# Self-recovery of two lines that touched during drying

**Problem.** Two equal parallel lines of height $H$ and width $W$ stand a distance $d$ apart. Water between them pulls them together while it dries.

(a) Find the height $H_s$ above which a flat contact can persist in the dry state.
(b) Find the height $H_c$ at which the wet pair pulls in.
(c) State when a pair at the pull-in height springs back after drying.
(d) Evaluate the result for a model pair of hydrogen-terminated silicon fins.

## Premises and conventions

All energies and forces are taken per unit length of line. The coordinate $x$ runs from the base, $x=0$, to the tip, $x=H$. The deflection $y(x)$ of each line is positive towards its partner.

1. **Elasticity.** Each line is a slender, linearly elastic plate on a rigid base, with small slopes and no shear deflection. Its bending stiffness is $D=E'W^3/12$, where $E'$ is the modulus for bending without strain along the line.
2. **Symmetry.** The two lines deflect as mirror images. They touch when both tip deflections equal $d/2$.
3. **Wet state.** Water fills the gap up to the tips. The outer faces are at gas pressure. As the gap narrows, surplus water leaves, so the meniscus stays at the tips with a fixed contact angle $\theta$, measured through the water, with $0\le\theta<90^\circ$. The surface tension is $\gamma$. The weight of the water is left out.
4. **Capillary load.** The load is the pressure difference across the meniscus, computed for parallel walls. The tilt of the walls and the sideways pull at the contact line are left out here and taken up in step 6. The axial pull at the contact line is left out throughout.
5. **Dry state.** When the last water disappears, the lines share a flat contact of nonzero length. No residue joins them. Separating a unit area of contact costs the energy $G$, counted once per interface and equal for opening and closing. Faces that do not touch do not attract one another.
6. **Motion.** The lines and the edge of the contact move slowly, without inertia or thermal activation, in the direction that lowers the energy.

## Part (a): persistence of the dry contact

**Step 1. Shape of the touching lines.** Let the lines be apart for $0<x<s$ and in contact for $s<x<H$. By symmetry the contact lies in the mid-plane, so $y=d/2$ there. This part is straight and stores no bending energy.

A contact that ended below the tip would leave an unloaded end. Such an end is straight and continues along the mid-plane, so it touches its partner as well. The contact therefore reaches the tip.

At $x=s$ the slope must be continuous, since a kink would cost infinite bending energy. The boundary conditions on the free part are

$$y(0)=0,\qquad y'(0)=0,\qquad y(s)=\frac d2,\qquad y'(s)=0.$$

No load acts between $0$ and $s$, so $Dy''''=0$ and $y$ is a cubic. The four conditions fix it:

$$y(x)=\frac d2\left(3\frac{x^2}{s^2}-2\frac{x^3}{s^3}\right).$$

This function rises steadily from $0$ to $d/2$, so the lines do not cross the mid-plane.

**Step 2. Elastic energy.** The curvature is

$$y''(x)=\frac{3d}{s^2}\left(1-\frac{2x}{s}\right).$$

Each line stores $\tfrac12D\int_0^s y''^2\,dx$. For the two lines together,

$$U_{\rm el}=D\,\frac{9d^2}{s^4}\int_0^s\left(1-\frac{2x}{s}\right)^2dx
=D\,\frac{9d^2}{s^4}\cdot\frac s3=\frac{3Dd^2}{s^3}.$$

With $D=E'W^3/12$ this becomes

$$U_{\rm el}=\frac{E'W^3d^2}{4s^3}.$$

**Step 3. Balance at the edge of the contact.** The contact has length $H-s$ and lowers the energy by $G(H-s)$. Relative to upright, separate lines, the total energy is

$$U(s)=\frac{E'W^3d^2}{4s^3}-G(H-s),\qquad 0<s<H.$$

Its derivative is

$$\frac{dU}{ds}=G-\frac{3E'W^3d^2}{4s^4}.$$

The derivative vanishes at $s=H_s$, where

$$\boxed{H_s^4=\frac{3E'W^3d^2}{4G}}$$

The second derivative, $3E'W^3d^2/s^5$, is positive, so this point is a minimum. The derivative can also be written as

$$\frac{dU}{ds}=G\left(1-\frac{H_s^4}{s^4}\right).$$

Two cases follow.

- **$H<H_s$.** Every permitted $s$ is smaller than $H_s$, so $dU/ds<0$ throughout. The edge of the contact moves up until it reaches the tip. The contact area is then zero and adhesion no longer holds the lines. An unloaded elastic line has the single equilibrium $y=0$, so both lines return upright.
- **$H>H_s$.** The minimum lies inside the permitted range. The edge moves to $s=H_s$ from either side and stops. A flat contact of length $H-H_s$ persists.

At $H=H_s$ the length of the contact at equilibrium is zero. Hence a flat dry contact persists only for $H>H_s$.

**Persistence is a local condition.** At the minimum the elastic energy is $GH_s/3$, so

$$U(H_s)=\frac{GH_s}{3}-G(H-H_s)=G\left(\frac43H_s-H\right).$$

For $H_s<H<\tfrac43H_s$ this energy is positive: the closed pair has a higher energy than the open pair, yet it remains closed. To open, its contact edge would first have to move uphill from $H_s$ to $H$. Setting the closed and open energies equal would give $\tfrac43H_s$, which is a different criterion from the one for spontaneous recovery.

## Part (b): pull-in of the wet pair

**Step 4. Deflection under the capillary load.** Let $\delta=y(H)$ be the tip deflection of each line. The gap at the meniscus is then $d-2\delta$. Between parallel walls the meniscus is a circular arc of radius $(d-2\delta)/(2\cos\theta)$. The pressure in the water lies below the gas pressure by

$$p=\frac{2\gamma\cos\theta}{d-2\delta}.$$

Since the weight of the water is left out, this pressure difference is the same at every height. It presses each line towards its partner with a uniform load, and

$$Dy''''=p,\qquad y(0)=y'(0)=0,\qquad y''(H)=y'''(H)=0.$$

The last two conditions state that the tip carries neither moment nor shear force. Integration gives

$$y(x)=\frac{p}{24D}\left(x^4-4Hx^3+6H^2x^2\right),$$

and at the tip

$$\delta=\frac{pH^4}{8D}=\frac{3pH^4}{2E'W^3}.$$

**Step 5. Loss of equilibrium.** Inserting the pressure gives the condition for an open equilibrium:

$$\delta(d-2\delta)=\frac{3\gamma\cos\theta\,H^4}{E'W^3}.$$

The left side is a downward parabola in $\delta$. It vanishes at $\delta=0$ and $\delta=d/2$, and its derivative $d-4\delta$ vanishes at $\delta=d/4$. Its largest value is therefore

$$\frac d4\left(d-\frac d2\right)=\frac{d^2}{8}.$$

If the right side is smaller than $d^2/8$, there are two equilibria. A pair that starts upright moves to the one with the smaller deflection and stops. Below this deflection the capillary load exceeds the elastic resistance; just above it the resistance exceeds the load. This equilibrium is therefore stable.

If the right side is larger than $d^2/8$, the capillary load exceeds the elastic resistance at every deflection from $0$ up to $d/2$. The pair closes. The threshold height satisfies

$$\frac{3\gamma\cos\theta\,H_c^4}{E'W^3}=\frac{d^2}{8},$$

so that

$$\boxed{H_c^4=\frac{E'W^3d^2}{24\,\gamma\cos\theta}}$$

At the threshold the tip gap has shrunk to $d/2$. Any height above $H_c$ removes the open equilibrium.

**Step 6. Tilt and sideways pull.** The two effects left out in premise 4 can be given a definite sign. Let the tips lean inwards by a small angle $\varphi$, with $0\le\varphi\le\theta$. The meniscus then meets the vertical at the angle $\theta-\varphi$, and the pressure difference becomes

$$p_\varphi=\frac{2\gamma\cos(\theta-\varphi)}{d-2\delta}\ \ge\ \frac{2\gamma\cos\theta}{d-2\delta}.$$

The surface also pulls each tip inwards with the horizontal force $\gamma\sin(\theta-\varphi)\ge0$. At a given $\delta$, both effects leave the inward load equal or larger.

For $H>H_c$ the load of step 5 already exceeds the elastic resistance at every open position. The larger load does so too. The pull-in height with both effects included is therefore at most $H_c$. Since $H_s$ concerns dry lines, it is unchanged.

## Part (c): the recovery criterion

**Step 7. Ratio of the two heights.** Dividing the boxed results gives

$$\frac{H_s^4}{H_c^4}=\frac{3E'W^3d^2}{4G}\cdot\frac{24\,\gamma\cos\theta}{E'W^3d^2},$$

and therefore

$$\boxed{\frac{H_s^4}{H_c^4}=\frac{18\,\gamma\cos\theta}{G}}$$

The modulus, the width and the spacing cancel, because both thresholds contain the same product $E'W^3d^2$.

A pair at the pull-in threshold has $H=H_c$. It springs back after drying if $H_c<H_s$, which means

$$\boxed{G<18\,\gamma\cos\theta}$$

By step 6, tilt and sideways pull can lower the pull-in height but leave $H_s$ in place. This inequality therefore remains sufficient for recovery at the pull-in threshold when those effects are included.

**Step 8. Lines taller than the threshold.** The criterion in the last box applies at $H=H_c$. A touched pair of any height $H$ recovers if $H<H_s$, or equivalently if

$$G<\frac{3E'W^3d^2}{4H^4}=18\,\gamma\cos\theta\left(\frac{H_c}{H}\right)^4.$$

The permitted adhesion energy falls as the fourth power of the height. When $G<18\gamma\cos\theta$, the heights divide into three ranges:

- For $H<H_c$, the pair stays open while wet.
- For $H_c<H<H_s$, the pair closes while wet and reopens when dry.
- For $H>H_s$, the pair closes while wet and stays closed when dry.

When $G\ge18\gamma\cos\theta$, the middle range is empty. Every pair taller than $H_c$ is then also taller than $H_s$, and its flat contact persists.

## Part (d): hydrogen-terminated silicon fins

**Step 9. Bending modulus.** The model fins stand on a (001) surface and run along $[110]$. Their height is along $[001]$ and their thickness along $[1\bar10]$. Let $\varepsilon_h$ and $\varepsilon_t$ be the strains along the height and through the thickness. The strain along the fin is zero.

For a cubic crystal in these axes, the stresses along the height and through the thickness are

$$\sigma_h=C_{11}\varepsilon_h+C_{12}\varepsilon_t,$$

$$\sigma_t=C_{12}\varepsilon_h+C_T\varepsilon_t,\qquad C_T=\frac{C_{11}+C_{12}}2+C_{44}.$$

The faces are free in thin-plate bending, so $\sigma_t=0$ and $\varepsilon_t=-C_{12}\varepsilon_h/C_T$. Substitution gives

$$E'=\frac{\sigma_h}{\varepsilon_h}=C_{11}-\frac{C_{12}^2}{C_T}.$$

The compiled values are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). They give $E'=$ 145 GPa.

**Step 10. The two heights.** The fins have width $W=$ 20 nm and spacing $d=$ 20 nm. The model uses an assumed surface tension $\gamma=$ 0.07 N/m, an assumed contact angle $\theta=$ 60° and an assumed dry adhesion energy $G=$ 0.1 J/m². The formulas give

- wet pull-in height: $H_c=$ 153 nm;
- dry persistence height: $H_s=$ 243 nm;
- largest adhesion energy for recovery at $H_c$: $18\gamma\cos\theta=$ 0.630 J/m².

The assumed $G$ lies below this last value, so a model pair at its pull-in height recovers. The ratio of the two heights is $H_s/H_c=$ 1.58.

**Step 11. Three fin heights.** Applying the ranges of step 8, with the capillary load of premise 4, gives:

| Fin height (nm) | While wet | After drying |
|---:|---|---|
| 120 | open | open |
| 200 | closed | recovered |
| 280 | closed | still closed |

For the fin of height 200 nm, the limit of step 8 is $G<$ 0.217 J/m², which the assumed adhesion energy satisfies.

For the fin of height 280 nm, the remaining contact has length $H-H_s=$ 37.3 nm. This height lies below $\tfrac43H_s=$ 324 nm, so the closed pair has a higher energy than the open pair and nevertheless stays closed.

Adhesion energy $G$ is varied in the plot of the two threshold heights, with $W=$ 20 nm, $d=$ 20 nm, $\gamma=$ 0.07 N/m and $\theta=$ 60° held fixed. Fins that close while wet and recover when dry lie above $H_c$ and below $H_s$, a range that narrows as $G$ grows and vanishes where the curves cross, at $G=$ 0.630 J/m². The three model fins, at $G=$ 0.1 J/m², lie below, within and above this range.

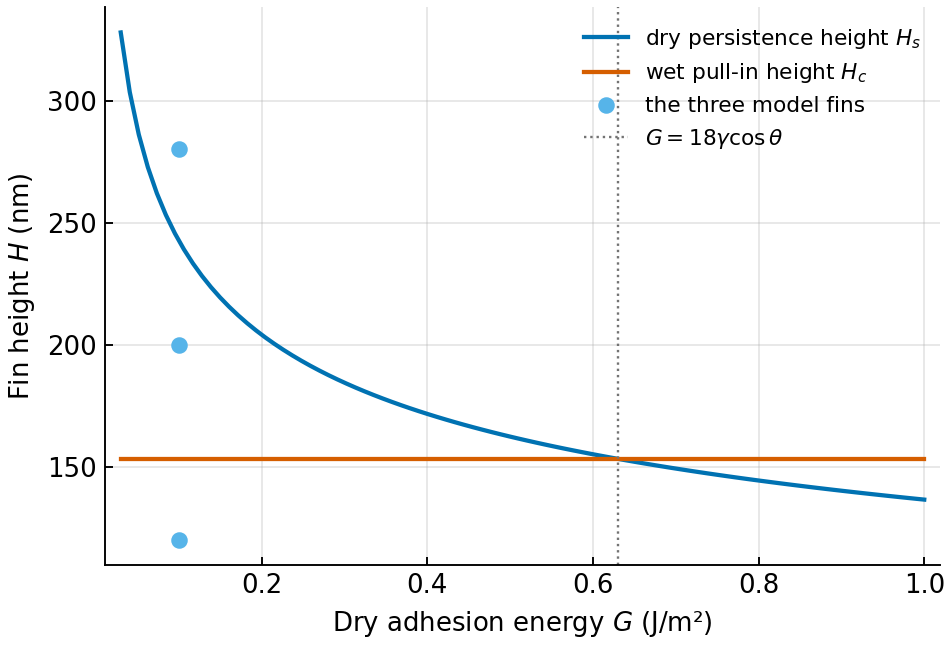

**Final answer.** Touched lines spring back when $H<H_s$. At the wet pull-in height this condition becomes $G<18\gamma\cos\theta$, and the model silicon fins meet it.